Composition of a manganese silicide deposited by iodine transport: two routes

CLAIM AND CONVENTIONS

I consider a silicide source and a deposit joined by a gas space. Iodine carries manganese and silicon from one to the other. I write A = Mn, B = Si, X = I, and call the deposit AB_y, so that y is the number of silicon atoms laid down per manganese atom. The subscript "src" marks the gas at the source and "snk" the gas at the sink.

For a gas with mole fractions x_i, where species i holds ν_Ei atoms of element E, I define

ξ_E = Σ_i ν_Ei x_i   (atoms of E per gas molecule)
λ_E = ξ_E / ξ_X   (atoms of E per iodine atom)

The sums run over all gas species. Since ξ_X counts atoms per molecule, it can exceed 1. With partial pressures p_i = x_i P the total pressure P cancels from λ_E, so λ_A = Σ ν_Ai p_i / Σ ν_Xi p_i.

All rates J are amounts per time through a whole cross-section, positive from source to sink. The claim is

y = (λ_B,src − λ_B,snk) / (λ_A,src − λ_A,snk)   (1)

Four premises serve both routes.

(a) The gas is steady: no element accumulates anywhere in it.
(b) Solid forms or dissolves at the two ends alone, and the gas composition varies along the path but not across it.
(c) No iodine enters or leaves the system, and neither solid takes up or releases iodine.
(d) Iodine is present everywhere, ξ_X > 0, and manganese is transported, J_A > 0.

Reactions within the gas conserve elements. By (a) and (b), J_A and J_B are therefore the same through every cross-section. By (a) and (c), the iodine content of the space beyond any cross-section is constant, so J_X = 0 there. What crosses the last section is deposited, hence

y = J_B / J_A   (2)

Both routes have to turn (2) into a statement about the end gases.

ROUTE 1: DIFFUSION EQUATIONS WITH THE GAS FLOW ELIMINATED

Let z run from the source at 0 to the sink at L. The cross-section is S(z), and c(z) is the total molar concentration. For an ideal gas at uniform pressure, without thermal diffusion or external forces, the Stefan–Maxwell equations read

−c S dx_i/dz = Σ_(j≠i) (x_j J_i − x_i J_j) / D_ij

I set all D_ij equal to one function D(z). The term j = i would be zero, so I may include it in the sum. With Σ_j x_j = 1 and the total molecular rate N = Σ_j J_j, the right side becomes (J_i − x_i N)/D. Writing G = c D S, I get

J_i = x_i N − G dx_i/dz   (3)

The first term is carriage by the net flow of gas, the second is diffusion relative to that flow.

N may depend on z. A reaction such as I₂ → 2 I changes the number of molecules, so the species rates J_i and their sum need not be constant. The element rates are constant, and I therefore pass to elements: I multiply (3) by ν_Ei and sum over i,

J_E = ξ_E N − G dξ_E/dz   (4)

For iodine the left side is zero. This fixes the gas flow:

N = (G/ξ_X) dξ_X/dz   (5)

The net flow thus runs towards larger iodine content per molecule. It carries iodine one way at just the rate at which diffusion returns it.

I put (5) into (4) for manganese:

J_A = G [ (ξ_A/ξ_X) dξ_X/dz − dξ_A/dz ]

The quotient rule gives

dλ_A/dz = (1/ξ_X) dξ_A/dz − (ξ_A/ξ_X²) dξ_X/dz

Multiplied by −ξ_X, this is the bracket above. Hence

J_A = −G ξ_X dλ_A/dz   (6)

and in the same way J_B = −G ξ_X dλ_B/dz.

I divide (6) by G ξ_X and integrate from source to sink. Since J_A is constant, it comes out of the integral:

λ_A,src − λ_A,snk = J_A Ω,   Ω = ∫₀^L dz / (G ξ_X)   (7)

Silicon obeys the same equation with the same Ω:

λ_B,src − λ_B,snk = J_B Ω

Ω is positive, and J_A Ω is not zero by (d). The quotient of the two equations, with (2), is (1).

Two consequences follow.

First, ξ_X may vary along the path by any amount. It enters Ω, and so the rate, but Ω cancels from y.

Second, I can integrate (6) without first dividing by ξ_X:

∫ ξ_X dλ_A = −J_A ∫₀^L dz/G

The same holds for B, so

y = ∫ ξ_X dλ_B / ∫ ξ_X dλ_A   (8)

with both integrals taken from source to sink. Equations (8) and (1) agree for every steady profile, because (6) gives dλ_B = y dλ_A at each point. In a diagram of λ_B against λ_A the gas between source and sink lies on a straight line of slope y.

ROUTE 2: COUNTING ATOMS IN A CHAIN OF VESSELS

Now I use neither a diffusion law nor a derivative. I replace the gas space by well-mixed vessels k = 0, 1, …, n in series. Vessel 0 touches the source and vessel n the sink. Through the gap between k and k+1, gas passes both ways:

F_k molecules per time go from k to k+1,
R_k molecules per time return from k+1 to k.

The premise that replaces equal diffusivities is unselective exchange: gas that leaves a vessel has the average composition of that vessel. F_k and R_k may differ from each other and from gap to gap.

Iodine has no net rate through any gap. The forward stream carries F_k ξ_X,k iodine atoms per time and the return stream R_k ξ_X,k+1. The two are equal, and I call their common value Φ_k:

F_k ξ_X,k = R_k ξ_X,k+1 = Φ_k   (9)

Φ_k is the rate at which iodine shuttles to and fro across the gap. Each iodine atom going forward is accompanied on average by λ_A,k manganese atoms, and each one coming back by λ_A,k+1. In symbols,

J_A = F_k ξ_A,k − R_k ξ_A,k+1
    = F_k ξ_X,k λ_A,k − R_k ξ_X,k+1 λ_A,k+1
    = Φ_k (λ_A,k − λ_A,k+1)   (10)

J_A is the same in every gap, since no intermediate vessel stores or deposits manganese. I divide (10) by Φ_k and add up all gaps. The inner terms cancel in pairs:

λ_A,0 − λ_A,n = J_A Σ_k 1/Φ_k   (11)

The same count for silicon gives

λ_B,0 − λ_B,n = J_B Σ_k 1/Φ_k

The sum over gaps is common to both and positive. Division and (2) give (1) again, with vessel 0 as source and vessel n as sink.

The number of vessels, their iodine contents and the exchange rates have all dropped out. They set how fast the deposit grows, through Σ 1/Φ_k, and leave its composition alone once the two end gases are given.

A NUMERICAL CHECK ON A MODEL GAS

I take a model gas made of MnI₂, SiI₂, SiI₄, I and I₂. Its end compositions are assumed, so the resulting y belongs to the model.

Assumed mole fractions at the source:
MnI₂ 0.10, SiI₂ 0.30, SiI₄ 0.20, I 0.20, remainder I₂ 0.200.

Assumed mole fractions at the sink:
MnI₂ 0.02, SiI₂ 0.05, SiI₄ 0.40, I 0.10, remainder I₂ 0.430.

The iodine content per molecule is

ξ_X = 2x(MnI₂) + 2x(SiI₂) + 4x(SiI₄) + x(I) + 2x(I₂)

which gives 2.20 at the source and 2.70 at the sink. The element ratios are

λ_Mn: source 0.04545, sink 0.007407
λ_Si: source 0.2273, sink 0.1667

Equation (1) then yields y = 1.59.

The gas flow matters here. If I dropped N from (4), the deposit ratio would come out as the ratio of the drops in ξ,

(ξ_Si,src − ξ_Si,snk) / (ξ_Mn,src − ξ_Mn,snk) = 0.625

which is less than half of the value from (1). That shortcut contradicts its own premises: with N = 0, equation (4) gives J_X = −G dξ_X/dz, which cannot vanish all along a path whose ends differ in ξ_X. The flow that restores the iodine balance follows from (5),

∫₀^L (N/G) dz = ln(ξ_X,snk/ξ_X,src) = 0.205

Its positive sign means that the flow, weighted with 1/G, runs towards the sink.

For the chain I put three vessels between these end gases. Their iodine contents per molecule are assumed to be 2.5, 2.9 and 2.4, deliberately uneven. The return rates R_0 to R_3 are assumed to be 1, 3, 2 and 5 in one common unit of amount per time. Equation (9) supplies the forward rates. I then solve the three vessel balances as linear equations, once for manganese and once for silicon, without using (1) or (11). The solution is

vessel 0: λ_Mn = 0.04545, λ_Si = 0.2273
vessel 1: λ_Mn = 0.02637, λ_Si = 0.1969
vessel 2: λ_Mn = 0.02088, λ_Si = 0.1881
vessel 3: λ_Mn = 0.01094, λ_Si = 0.1723
vessel 4: λ_Mn = 0.007407, λ_Si = 0.1667

The rates in the chosen unit are J_Mn = 0.04772 and J_Si = 0.07601. Their quotient is 1.59, in agreement with (1), although ξ_X rises and falls along the chain.

The plot below shows λ_Si against λ_Mn for the five vessels, with the end gases, iodine contents and return rates assumed above, and the straight line of slope y = 1.59 through the two end gases. The three intermediate vessels are unevenly spaced, yet all of them lie on this line.

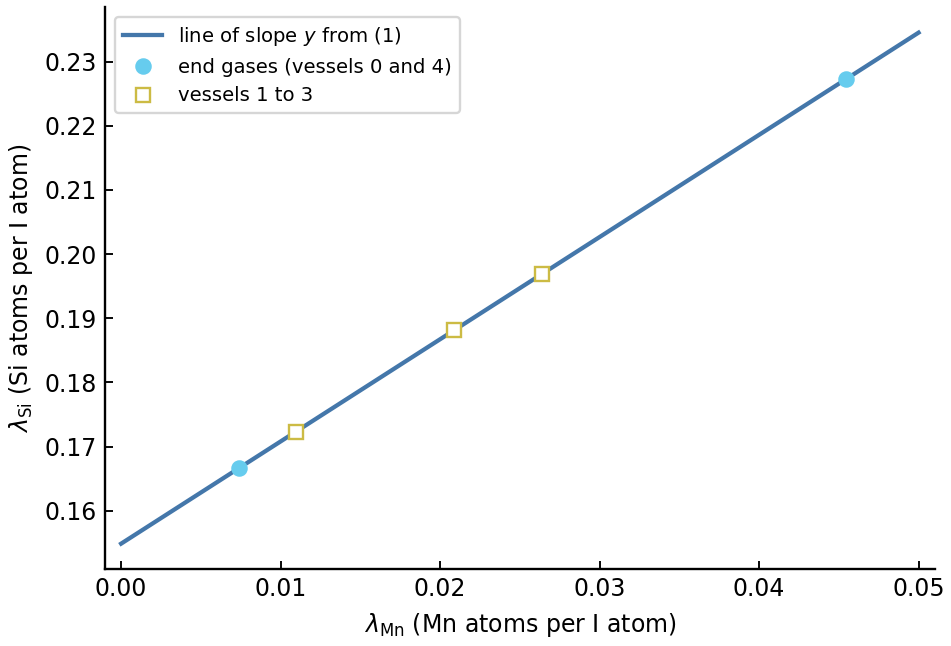

WHAT THE RELATION DECIDES

Sign. Since Ω > 0, a deposit that gains both elements needs both λ_A and λ_B to fall from source to sink. If λ_B rises while λ_A falls, (1) gives y < 0: silicon then travels back to the source side, and no steady deposit AB_y with positive y exists for those end gases.

Source. Let the source hold n_A manganese atoms and y_s n_A silicon atoms. It loses them at the rates J_A and y J_A, so

dy_s/dt = (y_s − y) J_A / n_A   (12)

The overall composition of the source is constant if and only if y_s = y. If the end gases, and with them y, stay fixed while y_s ≠ y, the product n_A (y_s − y) is constant. The mismatch y_s − y then grows in magnitude as the source is used up.

Sink. Suppose the sink gas is in equilibrium with the deposit, and Mn, Si and I are the three independent components. Gibbs' phase rule gives 3 − 2 + 2 = 3 degrees of freedom for gas plus one silicide. Fixing temperature and pressure leaves one. The sink gas can therefore move along a curve in the plane of λ_A and λ_B. For a silicide of fixed y and a given source gas, (1) is the straight line

λ_B,snk = λ_B,src − y (λ_A,src − λ_A,snk)

A steady sink gas has to lie on both the curve and the line.

With two silicides AB_y₁ and AB_y₂ at the sink, y₁ < y₂, the phase rule leaves no freedom at fixed temperature and pressure. The sink gas is then set by equilibrium, and (1) delivers the mean composition y of the deposit. If a fraction f of the deposited manganese goes into the second silicide, the silicon count is y = (1 − f) y₁ + f y₂, so

f = (y − y₁) / (y₂ − y₁)   (13)

Both silicides grow if 0 < f < 1, that is, if y lies between y₁ and y₂.

WHAT EACH ROUTE ASSUMES

Both routes rest on premises (a) to (d): a steady gas, solids exchanging matter at the ends alone, no net iodine transport, and iodine and a manganese flux present. Neither needs a constant ξ_X. Neither needs chemical equilibrium in the gas or at the solids, as long as the λ values inserted are those of the actual end gases. If equilibrium at the ends is added, the λ values can be calculated from equilibrium constants.

Route 1 assumes in addition:
– an ideal gas at uniform pressure that obeys the Stefan–Maxwell equations;
– no thermal diffusion and no external forces;
– one diffusivity D for all pairs of species at a given place;
– composition profiles that can be differentiated.
Temperature, D, c and S may vary along z, since they enter through G alone.

Route 2 assumes in addition:
– a series of well-mixed vessels;
– unselective exchange through each gap.
It leaves open whether diffusion or stirring moves the gas, and it uses no gas law.

The two descriptions meet when the vessels are placed a small distance h apart. I choose F = G/h + N/2 and R = G/h − N/2, with h small enough that R > 0. The net molecular rate is then F − R = N, and for a smooth profile

F ξ_E(z) − R ξ_E(z + h) → N ξ_E − G dξ_E/dz   as h → 0

This is (4). Equal diffusivities in Route 1 thus play the part that unselective exchange plays in Route 2: each makes all elements share one factor, Ω or Σ 1/Φ_k, and that shared factor is what cancels from y.